# Minimum refrigeration power with finite thermal resistances

A chip at temperature $T_j$ is cooled by a refrigerator that rejects heat to ambient air at $T_a\ge T_j$. Heat reaches the refrigerator through a thermal resistance $R_1$ and leaves it through a thermal resistance $R_2$. Two questions are answered here: what is the least power $W$ that removes a heat flow $Q$ from the chip, and how should a fixed total conductance be divided between the two sides to make that power smallest?

## Premises and conventions

All temperatures are absolute. $Q$, $Q_h$ and $W$ are positive rates of energy transfer, in watts.

1. The system is in a steady state, or in a periodic state described by constant terminal temperatures and cycle-averaged flows. The refrigerator therefore stores neither energy nor entropy on average.
2. The whole flow $Q>0$ passes from the chip through $R_1>0$ into the refrigerator, which receives it at temperature $T_c$.
3. The refrigerator rejects the flow $Q_h$ at temperature $T_h$, and this flow passes through $R_2>0$ to the ambient. There are no other heat paths.
4. Both resistances are constants, defined as temperature difference divided by heat flow.
5. $W$ is supplied as work and carries no entropy.

"Reversible" refers to the refrigerator between its terminals at $T_c$ and $T_h$. Conduction through $R_1$ and $R_2$ still generates entropy.

## The balances

The definition of thermal resistance, applied to each side, gives

$$
T_c=T_j-QR_1,\qquad T_h=T_a+Q_hR_2. \tag{1}
$$

The refrigerator must be colder than the chip to receive heat, and hotter than the ambient to reject it. Conservation of energy gives

$$
W=Q_h-Q. \tag{2}
$$

Let $\sigma$ be the rate of entropy generation inside the refrigerator. The second law requires $\sigma\ge 0$, and the steady entropy balance is

$$
\frac{Q_h}{T_h}=s,\qquad s=\frac{Q}{T_c}+\sigma. \tag{3}
$$

Here $s$ is the entropy flow leaving at the hot terminal.

## Why the reversible refrigerator needs the least power

For given $Q$, $T_j$ and $R_1$, the temperature $T_c$ is fixed by (1). The remaining freedom in $s$ is the value of $\sigma$. Inserting $T_h$ from (1) into $Q_h=sT_h$ gives

$$
Q_h=s\,(T_a+Q_hR_2)
\quad\Longrightarrow\quad
Q_h(1-R_2s)=T_as. \tag{4}
$$

The right side is positive and $Q_h$ is positive, so an operating state requires $R_2s<1$. Then

$$
Q_h=\frac{T_as}{1-R_2s},\qquad
\frac{dQ_h}{ds}=\frac{T_a}{(1-R_2s)^2}>0. \tag{5}
$$

The rejected heat rises with $s$, and $s$ rises with $\sigma$. Since $Q$ is fixed, (2) shows that $W$ rises with $\sigma$ as well. The minimum therefore lies at $\sigma=0$, where $s=Q/T_c$.

Substituting this value into (5) and multiplying numerator and denominator by $T_c$ yields

$$
Q_h=\frac{QT_a}{T_c-QR_2}
=\frac{QT_a}{T_j-Q(R_1+R_2)}. \tag{6}
$$

Subtracting $Q$ gives the minimum power for given resistances:

$$
\boxed{\,W=Q\left[\frac{T_a}{T_j-Q(R_1+R_2)}-1\right]\,} \tag{7}
$$

The condition $R_2s<1$ becomes, at $\sigma=0$,

$$
Q(R_1+R_2)<T_j. \tag{8}
$$

If (8) holds, (6) supplies a positive $Q_h$, and (1) supplies positive terminal temperatures, so the reversible operating state exists. If (8) fails, no refrigerator satisfying the premises can carry the load, because $\sigma>0$ would make $s$ larger still. Under (8), the denominator in (7) is positive and smaller than $T_j\le T_a$, so $W>0$.

## Why the resistances enter as a sum

The hot side carries more heat than the cold side, yet $R_1$ and $R_2$ have equal weight in (7). To see why, multiply the second relation in (1) by $Q/Q_h$. For reversible operation $Q/Q_h=T_c/T_h$, so

$$
T_c=\frac{Q}{Q_h}T_a+QR_2. \tag{9}
$$

The actual temperature drop on the hot side is $Q_hR_2$. Scaled by the temperature ratio $T_c/T_h$, it becomes $QR_2$, which adds directly to the cold-side drop $QR_1$. The larger heat flow and the temperature scaling cancel.

## The cost of finite resistance

Write $R=R_1+R_2$. Adding and subtracting $QT_a/T_j$ in (7) separates the power into two terms:

$$
W=Q\left(\frac{T_a}{T_j}-1\right)+\frac{Q^2T_aR}{T_j(T_j-QR)}. \tag{10}
$$

The first term is the Carnot power between the chip and the ambient. The second is the additional power caused by conduction through the two resistances.

This interpretation follows from the entropy generated in the resistances:

$$
\dot S_R=\left(\frac{Q}{T_c}-\frac{Q}{T_j}\right)
+\left(\frac{Q_h}{T_a}-\frac{Q_h}{T_h}\right)
=\frac{Q_h}{T_a}-\frac{Q}{T_j}. \tag{11}
$$

The terms at $T_c$ and $T_h$ cancel because the refrigerator is reversible. Multiplying (11) by $T_a$ and using (6) gives

$$
T_a\dot S_R=Q_h-\frac{QT_a}{T_j}
=\frac{Q^2T_aR}{T_j(T_j-QR)},
$$

which is the second term of (10).

## Dividing a fixed total conductance

Define the conductances $G_1=1/R_1$ and $G_2=1/R_2$, and hold their sum $G=G_1+G_2$ fixed. At fixed $Q$, $T_j$ and $T_a$, the power depends on the division through $R$ alone. Differentiating (7) gives

$$
\frac{dW}{dR}=\frac{Q^2T_a}{(T_j-QR)^2}>0. \tag{12}
$$

Minimizing $W$ is therefore equivalent to minimizing $R$. Algebra gives

$$
R=\frac1{G_1}+\frac1{G_2}
=\frac{4}{G}+\frac{(G_1-G_2)^2}{G_1G_2G}. \tag{13}
$$

The last term is nonnegative and vanishes if and only if $G_1=G_2$. Hence the unique optimum is

$$
G_1=G_2=\frac G2,\qquad R_1=R_2=\frac2G,\qquad R=\frac4G. \tag{14}
$$

Inserting (14) into (7) gives the minimum over both the refrigerator's internal operation and the division of conductance:

$$
\boxed{\,W_{\min}=Q\left[\frac{T_a}{T_j-4Q/G}-1\right],\qquad Q<\frac{GT_j}{4}\,} \tag{15}
$$

The load condition is (8) evaluated at the optimum. If it fails, every other division fails too, because (13) makes its $R$ larger.

## Numerical illustration: a server processor below room temperature

Consider a model server processor held at $T_j=$ 280 K in a room at $T_a=$ 300 K. Take an assumed heat load $Q=$ 200 W and an assumed total conductance $G=$ 20 W/K. The results below belong to this model.

By (14), each resistance is 0.100 K/W, and their sum is 0.200 K/W. The denominator of (15) is

$$
T_j-\frac{4Q}{G}=T_j-QR,
$$

which equals 240 K. This is positive, so the load can be carried. The minimum refrigeration power is

$$
W_{\min}=Q\left(\frac{T_a}{T_j-QR}-1\right),
$$

or 50 W.

The operating state follows from (1) and (2):

| Quantity | Value |
|---|---:|
| Cold terminal temperature $T_c$ | 260 K |
| Hot terminal temperature $T_h$ | 325 K |
| Heat rejected to the room $Q_h$ | 250 W |
| Entropy flow into the refrigerator $Q/T_c$ | 0.769 W/K |
| Entropy flow out of the refrigerator $Q_h/T_h$ | 0.769 W/K |

The two entropy flows agree, as reversible operation requires. Of the total power, 14.3 W is the Carnot term in (10), and 35.7 W is due to the finite resistances.

For comparison, place three quarters of the same total conductance on the cold side and one quarter on the hot side. The summed resistance becomes $16/(3G)$, or 0.267 K/W, and (7) gives 64.7 W. Interchanging the two conductances leaves this power unchanged, since their resistances enter as a sum. The equal division saves 14.7 W relative to either arrangement.

The refrigeration power $W$ is plotted against the heat load $Q$ for the equal and the three-to-one division, together with the Carnot term of (10), with $T_j=$ 280 K, $T_a=$ 300 K and $G=$ 20 W/K held fixed. The Carnot term grows in proportion to the load, whereas both powers with finite resistances curve upward away from it. The penalty for the unequal division also widens as the load rises.

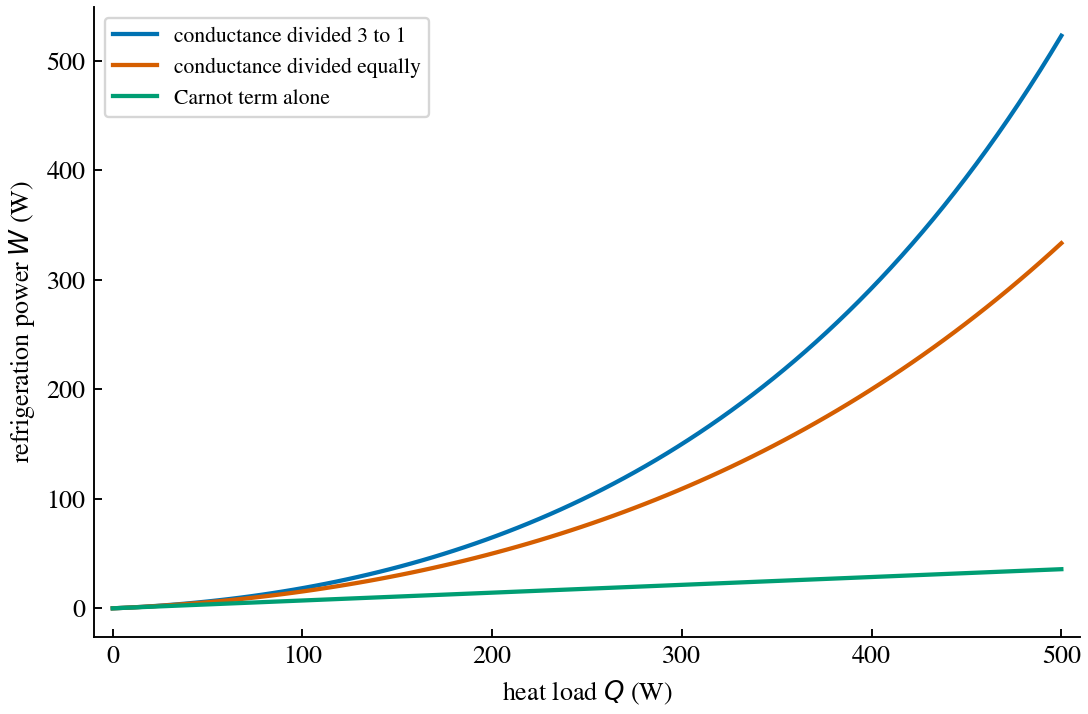

